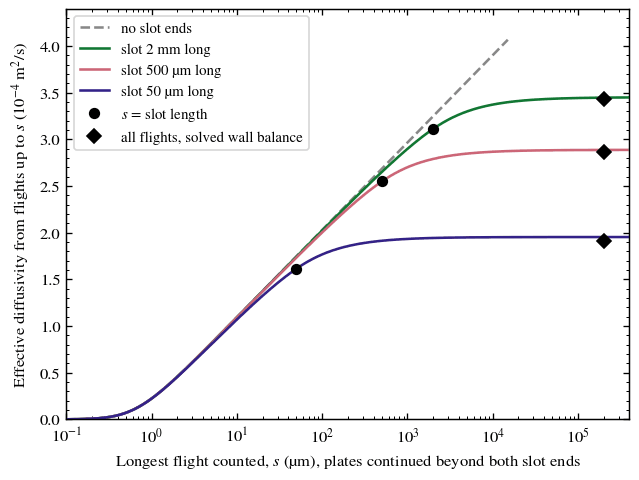

The plateaus don't mean that the diffusivity stops growing in long slots. The horizontal axis is the longest flight included in the sum, not the slot length. Each solid curve belongs to one fixed slot, and its plateau means only that all flights have been counted.

**1. Start with the dashed line.** Your molecules cross a 0.5 µm gap between wide, flat plates, collide only with the plates, and leave them by the cosine law. Well beyond the gap width, the probability density of an axial flight length $s$ falls as $s^{-3}$. Diffusion weights each flight by $s^2$, leaving $ds/s$: equal contributions per decade. From 10 to 100 µm the line climbs by a little over 0.9 (in the axis units), and the next decade adds the same again. Rare grazing flights matter as much as common short ones.

**2. Add the circles.** They mark where the flight length equals the slot length. Around there, each solid curve bends away from the dashed line, because the ends limit the concentration difference that a flight can sample. The remaining climb to the plateau is about 0.3 for every slot. It comes from paths that cross one or both ends, drawn here as flights between continued plates.

**3. Now compare plateaus.** Go from the dark blue one to the salmon one: the slot is ten times longer, and the step in height matches one decade of the dashed line. So the effective diffusivity grows as the logarithm of slot length. A 5 mm slot should level off near 3.8, provided the mean free path and the plate width still far exceed its length.

**4. Use the diamonds for the flux.** The curves assume a wall flux that falls linearly along the slot, which slightly overestimates transmission; the diamonds use the solved profile. With the far end pumped empty, transmitted flux is proportional to $D_{\rm eff}/L$, where $D_{\rm eff}$ is the diamond's height and $L$ the slot length. Put the two lower diamonds into that ratio: making the slot ten times longer cuts the flux less than sevenfold.